# Cyclotron mass of an ellipsoidal valley in a tilted magnetic field

A magnetic field splits the motion of a band carrier into a quantised oscillation and a free motion along the field. When the effective mass is a tensor, each of these motions has its own mass, and both masses depend on the direction of the field. This tutorial derives the two masses and the energy levels, shows which mass a resonance measurement returns, and applies the result to a model hole pocket.

## 1. Premises and conventions

We use SI units and four premises.

**Premise 1: a parabolic valley.** With the carrier's wave vector $\mathbf k$ measured from the band extremum, its energy at zero field is

$$
\varepsilon(\mathbf k)=\frac{\hbar^2}{2}\,\mathbf k\cdot W\mathbf k,\qquad W=M^{-1}.
$$

The mass tensor $M$ is a constant, real, symmetric, positive definite $3\times3$ matrix. Its eigenvalues are the principal masses, and the surfaces of constant energy are ellipsoids.

**Premise 2: one kind of carrier.** The charge is $q=se$, with $e>0$, $s=-1$ for an electron and $s=+1$ for a hole. The energy $\varepsilon$ is counted from the band edge into the band. On a band diagram an electron state lies at $E_c+\varepsilon$ and a hole state at $E_v-\varepsilon$, where $E_c$ and $E_v$ are the band edges. With this convention $M$ is positive definite for both kinds.

**Premise 3: the effective-mass Hamiltonian.** The field $\mathbf B=B\mathbf b=\nabla\times\mathbf A$ is uniform and static, with $B>0$ and $\mathbf b$ a unit vector. It enters through the replacement of $\hbar\mathbf k$ by the kinetic momentum $\boldsymbol\pi$:

$$
H=\tfrac12\,\boldsymbol\pi\cdot W\boldsymbol\pi,\qquad \boldsymbol\pi=-i\hbar\nabla-q\mathbf A. \tag{1}
$$

**Premise 4: independent carriers in a bulk crystal.** There are no boundaries, no scattering and no interactions between carriers. The Hamiltonian contains no spin term and no further coupling to other bands. States are counted per valley and per spin orientation.

These premises are the range of validity of what follows.

## 2. What the field does to the momentum

Choose right-handed Cartesian axes $x_1,x_2,x_3$ with $x_3$ along $\mathbf b$. We call this the field frame. For a tilted field it differs from the frame of the principal axes, so $M$ and $W$ have off-diagonal elements in it.

Let the commutator of two components of $\boldsymbol\pi$ act on a wave function. The second derivatives cancel, and so do the terms in which a derivative acts on the wave function. What remains is

$$
[\pi_i,\pi_j]=i\hbar q\left(\frac{\partial A_j}{\partial x_i}-\frac{\partial A_i}{\partial x_j}\right).
$$

The bracket is a component of $\nabla\times\mathbf A$. Since the field points along $x_3$,

$$
[\pi_1,\pi_2]=is\hbar eB,\qquad [\pi_1,\pi_3]=[\pi_2,\pi_3]=0. \tag{2}
$$

The component $\pi_3=\mathbf b\cdot\boldsymbol\pi$ commutes with all three components, and therefore with $H$. It is conserved whatever the mass tensor is. We label the states by its eigenvalue $\hbar k_b$, which defines $k_b$, the wave number along the field.

The two transverse components have a constant commutator, as a position and a momentum do. The task is thus to bring Eq. (1) into the form of a harmonic oscillator in these two operators.

## 3. Separating the two motions

Write the inverse mass tensor in the field frame in blocks:

$$
W=\begin{pmatrix}G&\mathbf w\\ \mathbf w^{\mathsf T}&W_{33}\end{pmatrix}.
$$

Here $G$ is the $2\times2$ block for the plane normal to the field, and $\mathbf w=(W_{13},W_{23})$. The block $G$ is positive definite, because it is the positive definite form $W$ restricted to a plane. With $\boldsymbol\pi_\perp=(\pi_1,\pi_2)$, Eq. (1) becomes

$$
H=\tfrac12\,\boldsymbol\pi_\perp\cdot G\boldsymbol\pi_\perp+\pi_3\,\mathbf w\cdot\boldsymbol\pi_\perp+\tfrac12W_{33}\pi_3^2. \tag{3}
$$

The order of the factors in the middle term is immaterial, by Eq. (2). This term couples the transverse motion to the motion along the field, and we remove it by completing the square.

To express the result through $M$, define

$$
m_b=M_{33}=\mathbf b\cdot M\mathbf b,\qquad \boldsymbol\mu=(M_{13},M_{23}).
$$

The third column of the identity $WM=1$ reads

$$
G\boldsymbol\mu+m_b\mathbf w=0,\qquad \mathbf w\cdot\boldsymbol\mu+m_bW_{33}=1.
$$

Solve the first relation for $\mathbf w$ and insert it in the second:

$$
\mathbf w=-\frac{G\boldsymbol\mu}{m_b},\qquad W_{33}=\frac1{m_b}+\frac{\boldsymbol\mu\cdot G\boldsymbol\mu}{m_b^2}.
$$

When these are put into Eq. (3), the three terms that contain $G$ form a complete square:

$$
H=\tfrac12\,\boldsymbol\Pi\cdot G\boldsymbol\Pi+\frac{\pi_3^2}{2m_b},\qquad \boldsymbol\Pi=\boldsymbol\pi_\perp-\frac{\pi_3}{m_b}\,\boldsymbol\mu. \tag{4}
$$

The shift from $\boldsymbol\pi_\perp$ to $\boldsymbol\Pi$ is proportional to $\pi_3$, which commutes with everything in Eq. (4). The commutator is therefore unchanged:

$$
[\Pi_1,\Pi_2]=is\hbar eB. \tag{5}
$$

Equation (4) identifies the mass for motion along the field as $m_b=\mathbf b\cdot M\mathbf b$. The expression for $W_{33}$ shows that $m_b$ exceeds $1/W_{33}$ unless $\boldsymbol\mu=0$, that is, unless the field lies along a principal axis. The reason is visible in Eq. (4): at fixed $k_b$ the carrier lowers its energy by taking on the transverse momentum $\hbar k_b\boldsymbol\mu/m_b$.

We also need the determinant of $G$. By Cramer's rule, the element $M_{33}$ of the inverse of $W$ is the cofactor of $W_{33}$ divided by $\det W$. That cofactor is $\det G$, and $\det W=1/\det M$. Hence

$$
\det G=\frac{\mathbf b\cdot M\mathbf b}{\det M}. \tag{6}
$$

The right side is unchanged by a rotation of the axes, so it can be evaluated in any frame.

## 4. The Landau levels

We are still free to turn $x_1$ and $x_2$ about the field. Turn them so that the symmetric matrix $G$ is diagonal, with positive eigenvalues $g_1$ and $g_2$. Equation (5) holds in any right-handed field frame, and the transverse part of Eq. (4) is now

$$
H_\perp=\tfrac12\left(g_1\Pi_1^2+g_2\Pi_2^2\right).
$$

Define a frequency and a lowering operator by

$$
\omega_c=eB\sqrt{g_1g_2},\qquad a=\frac{\sqrt{g_1}\,\Pi_1+is\sqrt{g_2}\,\Pi_2}{\sqrt{2\hbar\omega_c}}.
$$

With Eq. (5) and $s^2=1$, the commutator of $a$ with its adjoint is

$$
[a,a^\dagger]=\frac{-2is\sqrt{g_1g_2}\,[\Pi_1,\Pi_2]}{2\hbar\omega_c}=\frac{\hbar eB\sqrt{g_1g_2}}{\hbar\omega_c}=1.
$$

Multiplying out their product in the same way gives

$$
a^\dagger a=\frac{g_1\Pi_1^2+g_2\Pi_2^2+is\sqrt{g_1g_2}\,[\Pi_1,\Pi_2]}{2\hbar\omega_c}=\frac{H_\perp}{\hbar\omega_c}-\frac12.
$$

Thus $H_\perp=\hbar\omega_c(a^\dagger a+\tfrac12)$. By the algebra of the harmonic oscillator, $[a,a^\dagger]=1$ implies that $a^\dagger a$ has the eigenvalues $n=0,1,2,\dots$

The **cyclotron mass** $m_c$ is defined by $\omega_c=eB/m_c$. It equals $1/\sqrt{g_1g_2}$, the geometric mean of the two masses $1/g_1$ and $1/g_2$ in the plane normal to the field. Since $g_1g_2=\det G$, Eq. (6) gives the main result:

$$
\boxed{\;\varepsilon_n(k_b)=\frac{\hbar eB}{m_c}\left(n+\frac12\right)+\frac{\hbar^2k_b^2}{2\,\mathbf b\cdot M\mathbf b},\qquad m_c=\sqrt{\frac{\det M}{\mathbf b\cdot M\mathbf b}}\;} \tag{7}
$$

Each $n$ labels a one-dimensional subband that is parabolic in $k_b$. The sign of the charge has dropped out: electron levels rise from $E_c$, and hole levels descend from $E_v$, according to the same formula.

Let the principal masses be ordered as $m_x\le m_y\le m_z$. The mass $m_b$ is their average, weighted by the squared direction cosines of the field, so it lies between $m_x$ and $m_z$. It follows that $m_c$ lies between $\sqrt{m_xm_y}$ and $\sqrt{m_ym_z}$. The cyclotron mass is smallest when the field points along the heaviest axis.

## 5. Counting the states

The energy in Eq. (7) depends on two quantum numbers, while motion in three dimensions needs three. To find the third, choose the gauge $\mathbf A=(0,Bx_1,0)$. The Hamiltonian then contains neither $x_2$ nor $x_3$, and we can take wave functions proportional to $\exp(ik_2x_2+ik_bx_3)$. On these,

$$
\Pi_1=-i\hbar\frac{\partial}{\partial x_1}-\frac{\hbar k_b\mu_1}{m_b},\qquad \Pi_2=-qB\,(x_1-X),\qquad X=\frac{\hbar}{qB}\left(k_2-\frac{\mu_2k_b}{m_b}\right).
$$

A phase factor $\exp(i\mu_1k_bx_1/m_b)$ in the wave function removes the constant from $\Pi_1$. What is left is an oscillator in $x_1$ centred at $X$, with an energy independent of $X$.

Take a large normalisation box with sides $L_1,L_2,L_3$, periodic along $x_2$ and $x_3$. The allowed $k_2$ are spaced by $2\pi/L_2$, so the centres are spaced by $2\pi\hbar/(eBL_2)$. The number of centres within the length $L_1$ is $eBL_1L_2/(2\pi\hbar)$. Each pair $(n,k_b)$ therefore holds $eB/(2\pi\hbar)$ states per unit area normal to the field, whatever the masses are.

The allowed $k_b$ are spaced by $2\pi/L_3$. In subband $n$, the states below an energy $\varepsilon$ have $\hbar|k_b|<\sqrt{2m_b[\varepsilon-\varepsilon_n(0)]}$. The number of states per unit volume below $\varepsilon$ is then

$$
N(\varepsilon)=\frac{eB}{2\pi\hbar}\sum_n\frac{\sqrt{2m_b\left[\varepsilon-\hbar\omega_c(n+\frac12)\right]}}{\pi\hbar},
$$

where the sum runs over the subbands whose edges lie below $\varepsilon$.

As $B\to0$ the sum becomes an integral over the edge energy, with $1/(\hbar\omega_c)$ subbands per unit energy. The integral of the square root is $\tfrac23\sqrt{2m_b}\,\varepsilon^{3/2}$, so

$$
N(\varepsilon)\to\frac{m_c\sqrt{m_b}\,(2\varepsilon)^{3/2}}{6\pi^2\hbar^3}=\frac{\sqrt{\det M}\,(2\varepsilon)^{3/2}}{6\pi^2\hbar^3}.
$$

This is the volume of the zero-field ellipsoid in $\mathbf k$ space divided by $(2\pi)^3$. The direction of the field disappears in the limit because $m_c^2m_b=\det M$. A tilt that packs the subbands more closely also makes each of them lighter along the field, and the two changes compensate.

## 6. The orbit and the resonance

### The orbit in wave-vector space

Read Eq. (4) as a classical energy. At fixed $\varepsilon$ and $k_b$ it describes an ellipse in the plane normal to $\mathbf b$. With $\varepsilon_\perp=\varepsilon-\hbar^2k_b^2/(2m_b)$, its semi-axes in $\mathbf k$ space are $\sqrt{2\varepsilon_\perp/g_1}/\hbar$ and $\sqrt{2\varepsilon_\perp/g_2}/\hbar$. Its area $S$ obeys

$$
S=\frac{2\pi m_c\,\varepsilon_\perp}{\hbar^2},\qquad m_c=\frac{\hbar^2}{2\pi}\left(\frac{\partial S}{\partial\varepsilon}\right)_{k_b}.
$$

The cyclotron mass thus measures how fast the cross-section of the valley grows with energy. All parallel cross-sections give the same value.

### The orbit in real space

The velocity operator that follows from Eq. (1) is $\mathbf v=W\boldsymbol\pi$. Regard $\boldsymbol\Pi$ as a three-dimensional vector with zero third component. The vector $M\mathbf b$ has the components $(\mu_1,\mu_2,m_b)$, so the definition in Eq. (4) reads $\boldsymbol\pi=\boldsymbol\Pi+(\hbar k_b/m_b)M\mathbf b$. Multiplying by $W$ gives

$$
\mathbf v=W\boldsymbol\Pi+\frac{\hbar k_b}{m_b}\,\mathbf b. \tag{8}
$$

The first term is linear in $a$ and $a^\dagger$. It oscillates at $\omega_c$ and has zero mean in a Landau level. The mean velocity is the second term, which points along the field.

The oscillating term is perpendicular to $M\mathbf b$, because the symmetry of $M$ gives $(M\mathbf b)\cdot W\boldsymbol\Pi=\mathbf b\cdot\boldsymbol\Pi=0$. The carrier therefore circulates in a plane normal to $M\mathbf b$ while that plane drifts along $\mathbf b$.

### The absorption line

Add a weak, spatially uniform electric field of frequency $f$, described by a vector potential $\mathbf A'(t)$. To first order it adds $-q\mathbf A'\cdot\mathbf v$ to the Hamiltonian. By Eq. (8), this perturbation conserves $k_b$. The part that comes from the drift term $(\hbar k_b/m_b)\,\mathbf b$ is diagonal in the levels and causes no transition. The part that comes from $W\boldsymbol\Pi$ is linear in $a$ and $a^\dagger$ and changes $n$ by one.

The kinetic energy along the field cancels in the energy difference. Every allowed transition then has the energy $\hbar\omega_c$, whatever $n$ and $k_b$ are. The valley gives a single line, whose position is independent of how the levels are occupied. In a field sweep at fixed frequency it lies at

$$
B_{\rm res}=\frac{2\pi f\,m_c}{e}. \tag{9}
$$

### From resonances to the mass tensor

By Eq. (7), $1/m_c^2=\mathbf b\cdot Q\mathbf b$ with $Q=M/\det M$. Fields along three orthogonal crystal directions give the diagonal elements of $Q$. A field along the bisector of directions $i$ and $j$ gives $\tfrac12(Q_{ii}+Q_{jj})+Q_{ij}$, so three more readings give the off-diagonal elements. Since $\det Q=1/(\det M)^2$, these six readings determine the tensor:

$$
M=\frac{Q}{\sqrt{\det Q}}.
$$

## 7. The spheroidal valley

Let two principal masses be equal to a transverse mass $m_t$, and let the third, along the symmetry axis, be the longitudinal mass $m_l$. In the principal frame $M=\mathrm{diag}(m_t,m_t,m_l)$. By the rotational symmetry we may write $\mathbf b=(\sin\theta,0,\cos\theta)$, where $\theta$ is the angle between field and axis. Then

$$
\det M=m_t^2m_l,\qquad m_b=m_t\sin^2\theta+m_l\cos^2\theta. \tag{10}
$$

Dividing $m_b$ by $\det M$, as Eq. (7) prescribes, gives

$$
\boxed{\;\frac1{m_c^2}=\frac{\cos^2\theta}{m_t^2}+\frac{\sin^2\theta}{m_tm_l}\;} \tag{11}
$$

Three consequences follow.

**Two orientations fix both masses.** With the field along the axis, $m_c=m_t$. With the field normal to it, $m_c=\sqrt{m_tm_l}$. Between these ends $1/m_c^2$ is a straight line in $\sin^2\theta$. If $B_\parallel$ and $B_\perp$ are the two resonance fields at one frequency, Eq. (9) gives

$$
m_t=\frac{eB_\parallel}{2\pi f},\qquad m_l=m_t\left(\frac{B_\perp}{B_\parallel}\right)^2. \tag{12}
$$

**A long valley approaches a cosine law.** For $m_l\to\infty$ at fixed $\theta<\pi/2$, Eq. (11) gives $m_c\to m_t/\cos\theta$. The level spacing is then set by the field component $B\cos\theta$ along the axis. For finite $m_l$ and a tilted field the second term of Eq. (11) is positive, so $m_c$ lies below this limit.

**The tangent of the orbit's tilt equals the sensitivity to alignment.** The normal to the real-space orbit is along $M\mathbf b=(m_t\sin\theta,0,m_l\cos\theta)$. Its component along $\mathbf b$ is $m_b$. Its component along the perpendicular unit vector $(-\cos\theta,0,\sin\theta)$ is $(m_l-m_t)\sin\theta\cos\theta$. The ratio of the two is $\tan\delta$, where $\delta$ is the angle by which the normal is turned from the field toward the symmetry axis. Differentiating $\ln m_c=\tfrac12\ln\det M-\tfrac12\ln m_b$ with Eq. (10) yields the same ratio:

$$
\tan\delta=\frac{(m_l-m_t)\sin\theta\cos\theta}{m_t\sin^2\theta+m_l\cos^2\theta}=\frac{d\ln m_c}{d\theta}. \tag{13}
$$

To first order, an alignment error $\Delta\theta$ in radians therefore changes $m_c$ by the fraction $\tan\delta\,\Delta\theta$. This vanishes in the two orientations used in Eq. (12).

To find where the sensitivity peaks for $m_l>m_t$, write the ratio as $(m_l-m_t)/(m_t\tan\theta+m_l\cot\theta)$. The two terms of the denominator have a fixed product, so their sum is least when they are equal. The peak lies at the angle $\theta_*$ given by

$$
\tan\theta_*=\sqrt{\frac{m_l}{m_t}},\qquad \tan\delta_{\max}=\frac{m_l-m_t}{2\sqrt{m_lm_t}}. \tag{14}
$$

## 8. Numerical illustration: a model of the T-point holes of bismuth

Consider a semimetal contact layer, thick enough to be treated as bulk. We model its T-point holes as one parabolic spheroidal pocket with $s=+1$, and take the symmetry axis of the pocket as the trigonal axis. The assumed masses are $m_t$ = 0.06 $m_e$ and $m_l$ = 0.7 $m_e$, where $m_e$ is the free-electron mass. The assumed hole Fermi energy is $\varepsilon_F$ = 10 meV, held fixed as the field turns. All results below belong to this model and are not measured properties of bismuth.

We evaluate the levels at $B$ = 2 T and the resonance field at $f$ = 100 GHz. At zero temperature a subband contains holes if $\hbar\omega_c(n+\tfrac12)<\varepsilon_F$. Equations (7), (9), (10), (11) and (13) then give the following values, with $\theta$ measured from the trigonal axis.

| $\theta$ (degrees) | $m_b/m_e$ | $m_c/m_e$ | $\hbar\omega_c$ (meV) | Occupied subbands | $B_{\rm res}$ (T) | $\delta$ (degrees) |
|---|---|---|---|---|---|---|
| 0 | 0.700 | 0.0600 | 3.86 | 3 | 0.214 | 0 |
| 30 | 0.540 | 0.0683 | 3.39 | 3 | 0.244 | 27.2 |
| 60 | 0.220 | 0.107 | 2.16 | 5 | 0.382 | 51.6 |
| 80 | 0.0793 | 0.178 | 1.30 | 8 | 0.637 | 54.1 |
| 90 | 0.0600 | 0.205 | 1.13 | 9 | 0.732 | 0 |

Follow the row for 60° step by step. Equation (10) gives $\det M$ = 0.00252 $m_e^3$ and $m_b$ = 0.220 $m_e$. The square root of their ratio is $m_c$ = 0.107 $m_e$. The subbands are spaced by 2.16 meV, and the first has its edge 1.08 meV below $E_v$. Holes fill this subband out to $|k_b|=\sqrt{2m_b(\varepsilon_F-\hbar\omega_c/2)}/\hbar$ = 0.227 nm⁻¹. The cosine law would give a cyclotron mass of 0.120 $m_e$, which is too large by 12%.

The plot below follows the level spacing $\hbar\omega_c=\hbar eB/m_c$ of the model pocket through all tilts at $B$ = 2 T and compares it with the cosine law for the same $m_t$. Both curves start at 3.86 meV and stay close at small tilts. As the field approaches the plane normal to the axis, the cosine law falls to zero, while the finite $m_l$ makes the true spacing level off at $\hbar eB/\sqrt{m_tm_l}$ = 1.13 meV.

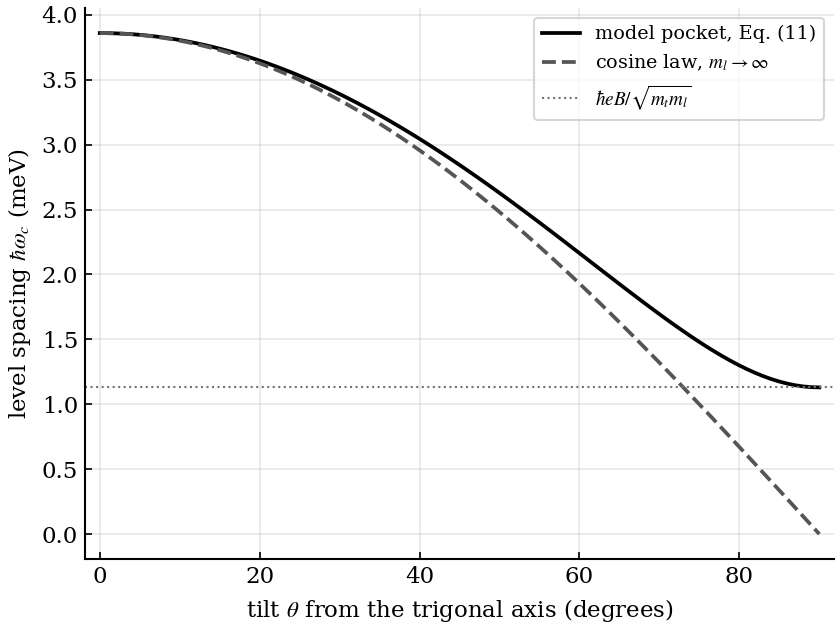

At this tilt an alignment error of 1° shifts the resonance field by 2.2%, to first order. By Eq. (14) the sensitivity peaks at $\theta_*$ = 73.7°, where the same error shifts it by 2.7%.

Turning the field from the trigonal axis into the plane normal to it moves the resonance from 0.214 T to 0.732 T, a factor of 3.42. By Eq. (12), the first field returns $m_t$, and the square of the factor returns the mass anisotropy of the model pocket, $m_l/m_t$ = 11.7.